# Finite-length acceleration of a self-watered undercut

**Lecturer:** Hydrogen fluoride vapour removes phosphosilicate glass from under a polysilicon beam. The etch front stands at distance $x(t)$ from the beam edge, and between edge and front lies an open channel. The model gives the front speed
$$v(x)=\frac{\kappa w_0}{1-x/x^*},\qquad x^*=\frac{D_w}{2N\kappa},$$
and its front approaches $x^*$ in the finite time $t^*=x^*/(2\kappa w_0)$.

**Student:** A longer channel makes transport slower. I'd expect the etch to slow down, and you claim it speeds up?

**Lecturer:** Ask which species has to travel. Hydrogen fluoride is in excess here, so its concentration at the front stays close to its value at the edge. Water sets the rate, and the reaction makes water:
$$\mathrm{SiO_2+4\,HF\rightarrow SiF_4+2\,H_2O}.$$
A longer channel holds that water back, so the front gets wetter and moves faster.

**Student:** Then fix the symbols before I argue further.

**Lecturer:** The coordinate $y$ runs from the edge, $y=0$, to the front, $y=x(t)$. The number of water molecules per volume of gas is $w(y,t)$, with $w=w_0$ held at the edge and $w_s=w(x,t)$ at the front. $D_w$ is the diffusivity of water in the channel, and $N$ is the number of SiO$_2$ units per volume of glass. The rate law is
$$v=\frac{dx}{dt}=\kappa w_s,$$
where $\kappa$ is constant and contains the effect of the hydrogen fluoride concentration. Since $v$ is a length per time and $w_s$ a number per volume, $\kappa$ has the unit m$^4$/s.

**Student:** This is phosphosilicate glass. Where is the phosphorus?

**Lecturer:** The model leaves phosphorus oxide out of the water balance: each SiO$_2$ unit releases two water molecules, and nothing else in the glass releases or binds any. Any effect of phosphorus on the rate sits in $\kappa$. If the glass released $g$ water molecules per volume by a different count, $g$ would replace $2N$ throughout.

**Student:** And the thickness of the glass?

**Lecturer:** It cancels. The channel is as high as the glass was thick, say $H$. Per unit width of front, water is released at the rate $2NvH$, and it leaves through a cross-section that also contains the factor $H$. The beam and the floor neither etch nor take up water.

## First derivation: a steady profile and a flux balance

**Lecturer:** Hold the front at $x$ for a moment and let the water profile settle. Steady diffusion without sources inside the channel requires
$$D_w\frac{d^2w}{dy^2}=0,$$
so the profile is a straight line through the two end values:
$$w(y)=w_0+(w_s-w_0)\frac{y}{x}.$$
Count the flux $J$ as positive when it runs towards the edge. Fick's law then gives
$$J=D_w\frac{dw}{dy}=\frac{D_w(w_s-w_0)}{x}.$$

**Student:** With a plus sign? Fick's law has a minus.

**Lecturer:** The minus belongs to a flux counted along increasing $y$. I count it along decreasing $y$, which reverses the sign. Now balance this flux against the release at the front. A front of unit area moving at speed $v$ consumes $Nv$ units of SiO$_2$ per time and releases $2Nv$ water molecules:
$$\frac{D_w(w_s-w_0)}{x}=2Nv=2N\kappa w_s.$$

**Student:** You've used $w_s$ to find the speed and the speed to find $w_s$. That looks circular.

**Lecturer:** It is one linear equation with one unknown. Multiply by $x/D_w$ and use $x^*=D_w/(2N\kappa)$:
$$w_s-w_0=\frac{x}{x^*}\,w_s,\qquad\text{hence}\qquad w_s=\frac{w_0}{1-x/x^*}\quad(x<x^*).$$
The first form tells you what $x/x^*$ means: it is the share of the water at the front that the reaction has supplied. Multiplying $w_s$ by $\kappa$ gives the speed,
$$v=\frac{\kappa w_0}{1-x/x^*}.$$

**Student:** Why the condition $x<x^*$? The fraction exists beyond $x^*$ too.

**Lecturer:** Beyond $x^*$ it is negative, and a concentration can't be. At $x=x^*$ the equation reads $w_s-w_0=w_s$, which has no solution for $w_0>0$. So the steady balance holds on $0\le x<x^*$, and $x^*$ is approached as a limit.

**Student:** The speed grows without bound there. How long does the front take?

**Lecturer:** Separate the variables, with $x=0$ at $t=0$:
$$\int_0^x\left(1-\frac{x'}{x^*}\right)dx'=\kappa w_0\int_0^t dt',$$
$$x-\frac{x^2}{2x^*}=\kappa w_0t.$$
As $x\to x^*$ the left side tends to $x^*/2$, so
$$t^*=\frac{x^*}{2\kappa w_0}.$$

**Student:** An infinite speed, and yet a finite time that is just half of what the initial speed would need?

**Lecturer:** Yes. The time spent per length is $1/v$, and it falls linearly from $1/(\kappa w_0)$ to zero. Its mean over the path is half its starting value. To get position against time, solve the quadratic equation and take the root that starts at zero:
$$x(t)=x^*\left(1-\sqrt{1-t/t^*}\right),\qquad v(t)=\frac{\kappa w_0}{\sqrt{1-t/t^*}}.$$
In fractions, $t/t^*=2x/x^*-(x/x^*)^2$. At half of $x^*$ the speed has doubled and three quarters of $t^*$ have passed. At three quarters of $x^*$ the speed is four times its initial value and $15/16$ of $t^*$ have passed.

## Second derivation: a weighted count of all the water

**Student:** My objection is to the first line. You froze a front that moves. Can you get the result without a settled profile?

**Lecturer:** Let the profile be whatever diffusion makes of it, with the front in motion:
$$\frac{\partial w}{\partial t}=D_w\frac{\partial^2w}{\partial y^2},\qquad 0<y<x(t).$$
The front condition needs more care now. Of the $2Nv$ molecules released per area and time, $w_sv$ fill the volume that the front has just opened. The rest diffuses towards the edge:
$$D_w\left.\frac{\partial w}{\partial y}\right|_{y=x}=(2N-w_s)\,v.$$
I won't solve this problem. I'll follow one number, the water content weighted by distance from the edge:
$$M(t)=\int_0^{x(t)}y\,w(y,t)\,dy.$$

**Student:** Why the weight $y$? The plain amount of water would be the natural thing to count.

**Lecturer:** The plain amount changes by the outflow at the edge, which we don't know without the profile. The weight $y$ vanishes at the edge and removes that outflow. Differentiate, remembering that the upper limit moves:
$$\frac{dM}{dt}=x\,w_s\,v+D_w\int_0^x y\,\frac{\partial^2w}{\partial y^2}\,dy.$$
Integrate by parts:
$$\int_0^x y\,\frac{\partial^2w}{\partial y^2}\,dy=x\left.\frac{\partial w}{\partial y}\right|_{y=x}-(w_s-w_0).$$
Now insert the front condition:
$$\frac{dM}{dt}=x\,w_s\,v+x(2N-w_s)v-D_w(w_s-w_0).$$

**Student:** The two terms with $x\,w_s\,v$ cancel.

**Lecturer:** They do, and what remains is
$$\frac{dM}{dt}=2Nxv-D_w(w_s-w_0).$$
Each term can be integrated over time without knowing the speed. Since $v=dx/dt$, the term $2Nxv$ is the time derivative of $Nx^2$. The rate law gives $w_s=v/\kappa$, whose time integral is $x/\kappa$. At $t=0$ both $x$ and $M$ are zero. Therefore
$$M=Nx^2-\frac{D_w}{\kappa}x+D_ww_0t.$$
Multiply by $\kappa/D_w$, use $\kappa N/D_w=1/(2x^*)$ and rearrange:
$$\kappa w_0t=x-\frac{x^2}{2x^*}+\frac{\kappa M}{D_w}.$$

**Student:** That's the earlier trajectory with an extra term. You want to throw the extra term away, and I want a reason.

**Lecturer:** Let $w_{\max}$ be the largest water concentration in the channel at that moment. Then
$$M\le w_{\max}\int_0^xy\,dy=\frac{w_{\max}x^2}{2},$$
and so
$$\frac{\kappa M}{D_w}\le\frac{w_{\max}}{2N}\,\frac{x^2}{2x^*}.$$
For $x\le x^*$ we also have
$$x-\frac{x^2}{2x^*}\ge\frac{x^2}{2x^*},$$
because the difference of the two sides is $x(1-x/x^*)$. Together these show that the extra term is at most the fraction $w_{\max}/(2N)$ of the terms we keep. The gas holds far fewer water molecules per volume than the glass releases, $w_{\max}\ll2N$, and under that premise
$$\kappa w_0t=x-\frac{x^2}{2x^*}.$$

**Student:** So here the trajectory comes first. Where is the speed?

**Lecturer:** Differentiate this trajectory with respect to time:
$$\kappa w_0=\left(1-\frac{x}{x^*}\right)v,\qquad\text{hence}\qquad v=\frac{\kappa w_0}{1-x/x^*}.$$
Letting $x\to x^*$ in the trajectory itself gives $t^*=x^*/(2\kappa w_0)$ again.

**Student:** Does the extra term say anything if I keep it?

**Lecturer:** It has a sign. Concentrations aren't negative, so $M\ge0$. A front with storage in the gas reaches a given $x$ later than the quasi-steady front, by the time $M/(D_ww_0)$. The water that fills the channel is water that has to be supplied first.

## A beam in numbers

**Student:** Put numbers in. I have a beam attacked from both edges, and I want to know when it is free.

**Lecturer:** Take a model glass. Its assumed parameters are $N=$ 2 × 10²⁸ m$^{-3}$, $D_w=$ 10⁻⁴ m$^2$/s and $\kappa=$ 10⁻²⁹ m$^4$/s. The water concentration at the edges is set to $w_0=$ 10²¹ m$^{-3}$, and half the beam width is $b=$ 100 µm. The two fronts are separated by glass until they meet in the middle, so each follows the single-channel law up to $x=b$.

The limiting length is $x^*=$ 250 µm, which exceeds $b$, so the formula applies. The initial speed is $\kappa w_0=$ 10 nm/s, and the fronts meet at
$$t_b=\frac{1}{\kappa w_0}\left(b-\frac{b^2}{2x^*}\right),$$
which is 8000 s. At constant initial speed the release would take 10000 s. Just before they meet, the fronts move at 16.7 nm/s. For comparison, $t^*$ is 12500 s.

How much time does the self-watering save by the time a front reaches a given $x$? The plot compares the arrival time in the quasi-steady model with that at constant initial speed, for $x^*=$ 250 µm and $\kappa w_0=$ 10 nm/s; beyond $b$ it continues the law for a single front that meets no other. The gap between the curves widens with $x$, and the self-watered curve levels off at $t^*$ as $x\to x^*$, where the constant speed would need twice as long.

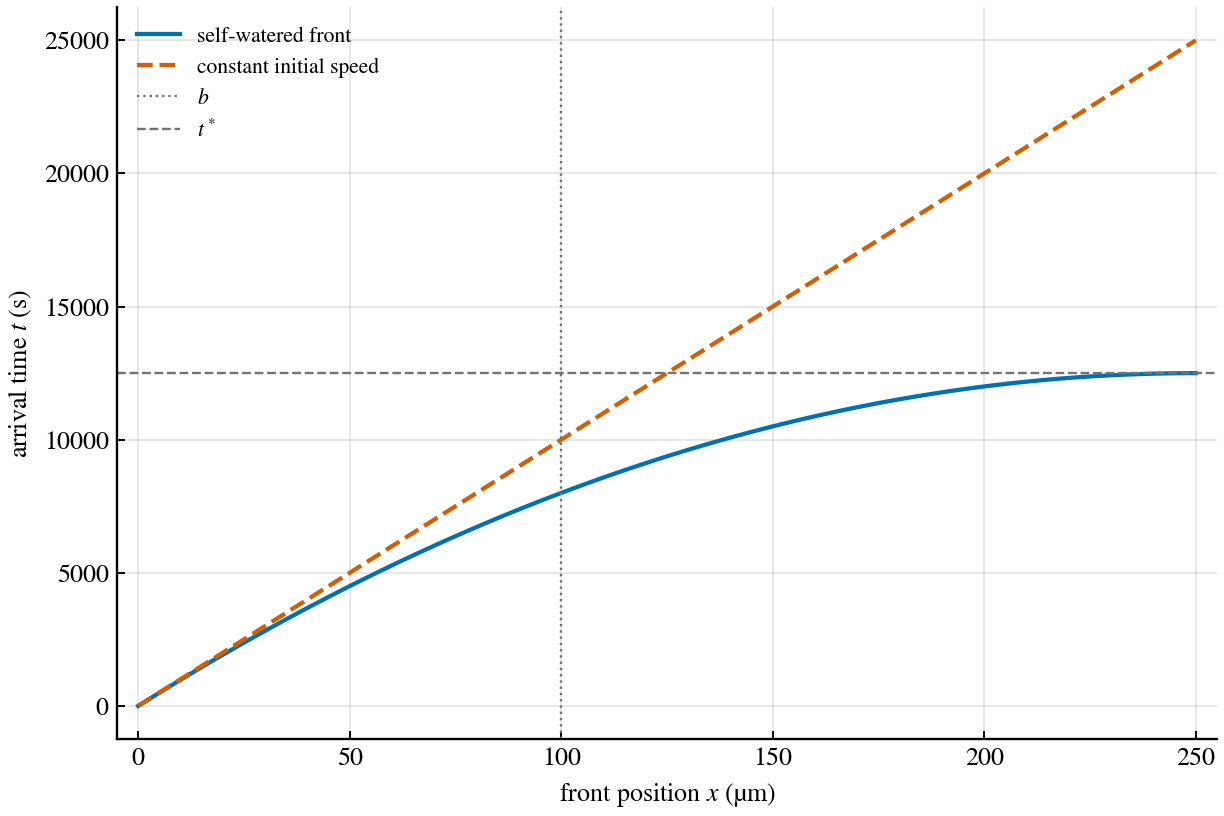

**Student:** And your discarded term?

**Lecturer:** The straight profile of the first derivation has its largest value at the front. With that value for $w_{\max}$, the bound $w_{\max}/(2N)$ at $x=b$ is 4.2 × 10⁻⁸.

**Student:** If I dry the gas at the edges, I push $x^*$ outward, don't I?

**Lecturer:** Look at its formula: $x^*$ contains $D_w$, $N$ and $\kappa$, but not $w_0$. Halving $w_0$ doubles every time on the trajectory and leaves $x^*$ where it was. Lowering $\kappa$ by a different hydrogen fluoride concentration does move $x^*$ outward.

## Why the infinite speed is not a prediction

**Student:** I still refuse to believe a front of infinite speed.

**Lecturer:** You should refuse, and the model itself supplies the grounds. The first is storage. As $x\to x^*$, the quasi-steady $w_s$ grows without bound, so the condition $w_{\max}\ll2N$ can't hold all the way.

The second is the excess of hydrogen fluoride. Each SiO$_2$ unit consumes four HF molecules, so a flux $4Nv$ must reach the front. Let $D_h$ be the diffusivity of HF, and $h_0$ and $h_s$ its concentrations at edge and front. Steady diffusion requires
$$\frac{D_h(h_0-h_s)}{x}=4Nv.$$
Insert the speed and use $2N\kappa=D_w/x^*$:
$$h_0-h_s=\frac{2D_ww_0}{D_h}\,\frac{x/x^*}{1-x/x^*}.$$
Excess means that this drop is small compared with $h_0$.

**Student:** The right side also grows without bound.

**Lecturer:** So at any finite $h_0$ the premise fails before $x^*$. The required drop equals all of $h_0$ at
$$x_h=\frac{\rho}{1+\rho}\,x^*,\qquad \rho=\frac{D_hh_0}{2D_ww_0}.$$
Set $h_0=$ 10²⁴ m$^{-3}$ and assume equal diffusivities, $D_h=D_w$. At $x=b$ the drop is then 0.133 % of $h_0$. The position $x_h$ lies 0.499 µm short of $x^*$.

**Student:** Then what does $t^*$ mean, if the front doesn't get there by this law?

**Lecturer:** It is the end time of the quasi-steady linear model. The equation $v=\kappa w_0/(1-x/x^*)$ has no continuation past it. For a beam with $b<x^*$ you use the trajectory up to $b$, and check there that $w_s\ll2N$ and $h_0-h_s\ll h_0$.

## What each route assumes

**Student:** Are these really two derivations? Both contain the rate law.

**Lecturer:** They describe the same model, so they share its physics:

- The channel is straight and of constant height, with a plane front and walls that are impermeable and inert to water.
- Water moves by Fick's law with constant $D_w$, without a net flow of the gas.
- The edge concentration $w_0$ is positive and constant.
- Each SiO$_2$ unit releases two water molecules as vapour at the front.
- The speed is $\kappa w_s$ with constant $\kappa$, which requires excess hydrogen fluoride.
- The undercut starts at $x=0$.

The first route adds two premises. The profile is steady at each front position, so $\partial w/\partial t$ is dropped at every point of the channel. The water that fills the newly opened volume is dropped from the front balance, which requires $w_s\ll2N$. In return it delivers the whole profile and the speed, and the time follows by integration.

The second route keeps both of those terms. It assumes no shape for the profile and drops a single integrated quantity, $M$, under the condition $w_{\max}\ll2N$. It delivers the trajectory, and the speed is the derivative of that trajectory.

**Student:** So my complaint about freezing the front hits the first route and misses the second.

**Lecturer:** Yes, and the second answers it with a bound. While $w_{\max}\ll2N$ and $x\le x^*$, the relative change in the arrival time caused by the moving front and the stored water is at most $w_{\max}/(2N)$.